Lecturer: Titanium is dissolved in B2 NiAl, which has Ni on the cube corners (sites A) and Al on the cube centres (sites B). A fraction c of the Ti atoms sits on A, the rest on B. We find c by ALCHEMI, atom location by channelling-enhanced microanalysis. For each element, R is its X-ray count with the electron beam in a channelling orientation divided by its count in a random orientation. How does the inferred c respond to thickness, tilt, detector efficiency, the range of ionisation and host antisites, each changed alone?

Student: Surely to all of them. Every count depends on thickness and on a cross-section.

Lecturer: Start from these premises. Ionisation is localised at the atomic site, with a rate proportional to the electron intensity there. Composition and occupancies do not vary with depth, each host keeps to its own sublattice, and neither electrons nor X-rays are absorbed. Both spectra share the same dose, path length and detector response. "Random" means a uniform intensity, normalised to 1.

Let J_A and J_B be the depth-averaged intensities on the two sites during channelling. The counts of the solute X are

N(channelling) = κnt [cJ_A + (1 − c)J_B],  N(random) = κnt,

where t is the thickness, n the number density of X, and κ contains dose, cross-section, fluorescence yield and detector efficiency. The k-factors of microanalysis enter through κ, and division removes κnt. The same division gives R_A = J_A for Ni and R_B = J_B for Al. Hence, provided R_A ≠ R_B,

R_X = cR_A + (1 − c)R_B,  c = (R_X − R_B)/(R_A − R_B).  (1)

Mark the three ratios on a line: c is the fraction of the way from the Al mark to the Ni mark at which the Ti mark lies.

Student: But J_A and J_B still contain the thickness. Show me how.

Lecturer: Take a two-beam model. With lattice parameter a, the (100) planes alternate between Ni at x = 0 and Al at x = a/2. Apart from a common phase factor, the wave is ψ = φ₀ + φ₁ exp(2πix/a). Write plane waves as exp(+2πik·r) and take the Ni planes to be the deeper potential wells, so that the extinction distance ξ is positive. With depth z and τ = πz/ξ, the two-beam equations are

dφ₀/dτ = iφ₁,  dφ₁/dτ = iφ₀ + 2iwφ₁.

Here w = ξ(θ − θ_B)/a, where θ is the small glancing angle to the planes and θ_B the Bragg angle. For φ₀ = 1 and φ₁ = 0 at the entrance, and with q = √(1 + w²),

φ₀ = exp(iwτ)[cos qτ − i(w/q) sin qτ],  φ₁ = exp(iwτ)(i/q) sin qτ,

|ψ|² = 1 − (2w/q²) sin²(qτ) cos(2πx/a) − (1/q) sin(2qτ) sin(2πx/a).  (2)

Averaging over depth on the two planes gives

R_A = 1 + m,  R_B = 1 − m,  R_X = 1 + (2c − 1)m,
m = −(w/q²)[1 − (sin u)/u],  u = 2πqt/ξ.  (3)

Assume a = 0.3 nm, ξ = 80 nm and c = 0.2, with ξ unaffected by solute or antisites. All our numbers belong to this model. As the reference case take t = 80 nm and w = −1. Then m = 0.471, R_A = 1.471, R_B = 0.529 and R_X = 0.717.

Student: Now thin the foil to 10 nm. The Ti ratio has to change.

Lecturer: It does. The wave enters uniform and needs depth to redistribute, so all three ratios should move toward 1. To lowest order in u, m = −(2π²/3)w(t/ξ)², which predicts 0.103. Equation (3) gives m = 0.0966, and R_X rises to 0.942. But the numerator and the denominator of (1) are both proportional to m, so the result stays at 0.200.

Student: Then thickness doesn't matter at all?

Lecturer: It matters for the sensitivity. An error ε in R_X alone shifts the inferred fraction by ε/(R_A − R_B). For ε = 0.01 that is 0.0106 in the reference foil and 0.0517 in the thin one, larger by a factor of 4.9.

Student: Then restore the thickness and tilt to the Bragg angle. Strong diffraction should give strong contrast between the sites.

Lecturer: It gives none. At w = 0 the two amplitudes differ in phase by a quarter cycle, so |φ₀ + φ₁|² on Ni equals |φ₀ − φ₁|² on Al. Every ratio is 1, and (1) becomes 0/0. Tilt further, to w = 1. Since m is odd in w, the Al planes should now be the bright ones, and R_X − 1 should reverse its sign and keep its size. Calculation gives R_A = 0.529, R_B = 1.471 and R_X = 1.283. Numerator and denominator both change sign, and (1) again returns 0.200.

Student: Go back to the reference case and halve the detector efficiency for the Al line. That changes a k-factor.

Lecturer: Both Al counts are halved, so R_B and c are unchanged.

Student: And if the efficiency drifts, so that it is lower by a fraction η = 0.02 in the channelling spectrum alone?

Lecturer: Then a premise fails. The Al mark slides down, away from the other two, so Ti lies relatively nearer to Ni and the inferred fraction should rise. Call that inferred value c′, and let D = R_A − R_B before the change. If R_B moves by δ, then c′ = (cD − δ)/(D − δ), so

c′ − c = −(1 − c)δ/(D − δ).  (4)

Here δ = −ηR_B. To first order the rise is (1 − c)ηR_B/D = 0.00898. Inserting the altered ratio in (1) gives a rise of 0.00888.

Student: I also distrust pointlike ionisation. With the detector steady again, let the Al ionisation rate sample the intensity over a Gaussian of rms width σ along x, centred on the site.

Lecturer: Al then samples part of the brighter region around the Ni planes. Its mark moves up toward Ti, so c′ should fall. Averaging (2) over this symmetric profile removes the term in sin(2πx/a) and multiplies the term in cos(2πx/a) by f = exp(−2π²σ²/a²). Thus R_B = 1 − fm and δ = (1 − f)m. To lowest order in σ, (4) predicts a fall of (1 − c)π²σ²/a², which is 0.0790 for an assumed σ = 0.03 nm. Without expansion,

c′ − c = −(1 − c)(1 − f)/(1 + f).  (5)

With f = 0.821 the fall is 0.0787, and c′ = 0.121.

Student: A thickness series would expose that error.

Lecturer: It would not, because m has cancelled from (5). In this model every thickness and tilt with m ≠ 0 returns the same wrong value. A negative result would expose it: c′ = (2c − 1 + f)/(1 + f) drops below zero when c < (1 − f)/2, here when c is below 0.0896.

What would a thickness series actually show? The plot follows the three ratios of (3) and the inferred fraction against t, on a logarithmic axis, at w = −1, ξ = 80 nm and c = 0.2. The ratios fan out from 1 and then oscillate, yet (1) returns 0.2 at every thickness for localised ionisation, and the equally steady but wrong c′ = 0.121 when the Al ionisation is spread over σ = 0.03 nm.

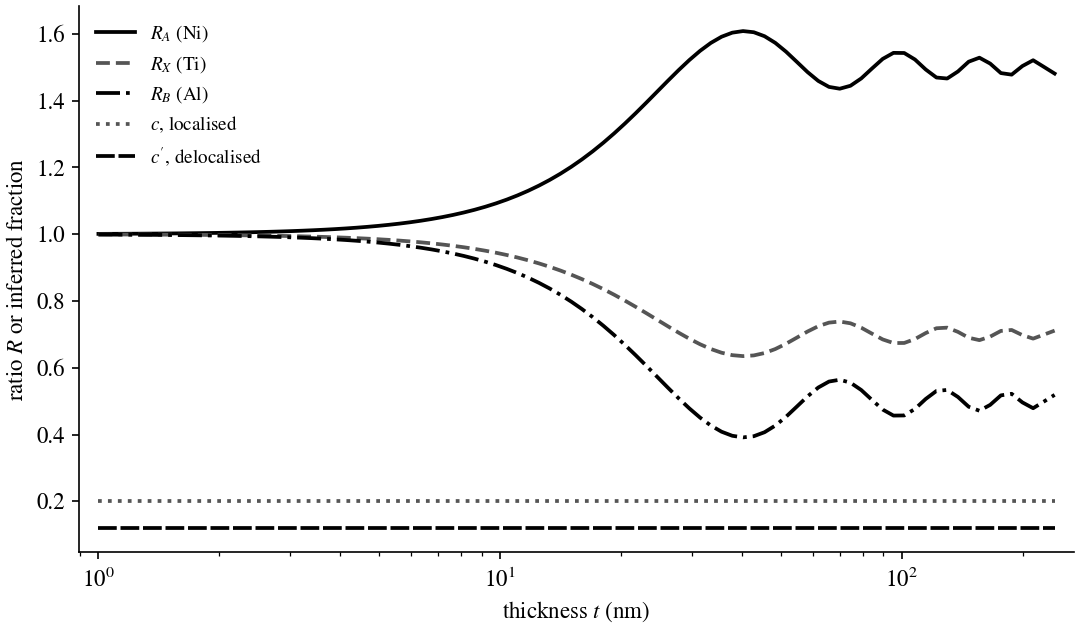

Student: Then restore localisation, but make the alloy Ni-rich, with a fraction p of the Ni atoms on B sites. The Ti hasn't moved, so why should its result?

Lecturer: Because Ni no longer reports on A sites alone. Its ratio becomes (1 − p)J_A + pJ_B, and its mark moves toward Al. The denominator of (1) shrinks by the factor 1 − p while the numerator stays, so c′ should rise, to first order by cp. For an assumed p = 0.05 that is 0.0100. In full,

c′ = c/(1 − p),  (6)

a rise of 0.0105. If p is known, multiplying c′ by 1 − p recovers c.

Student: So what separates the harmless changes from the harmful ones?

Lecturer: Equation (1) is unchanged when all three ratios undergo the same map R → αR + β with α ≠ 0. Thickness and tilt multiply every R − 1 by one common factor, and a constant k-factor leaves every R as it was, so c survives as long as m ≠ 0. The drift, the delocalised Al ionisation and the Ni antisites each move one host mark alone, and they shift the inferred fraction by the amounts that follow from (4), (5) and (6).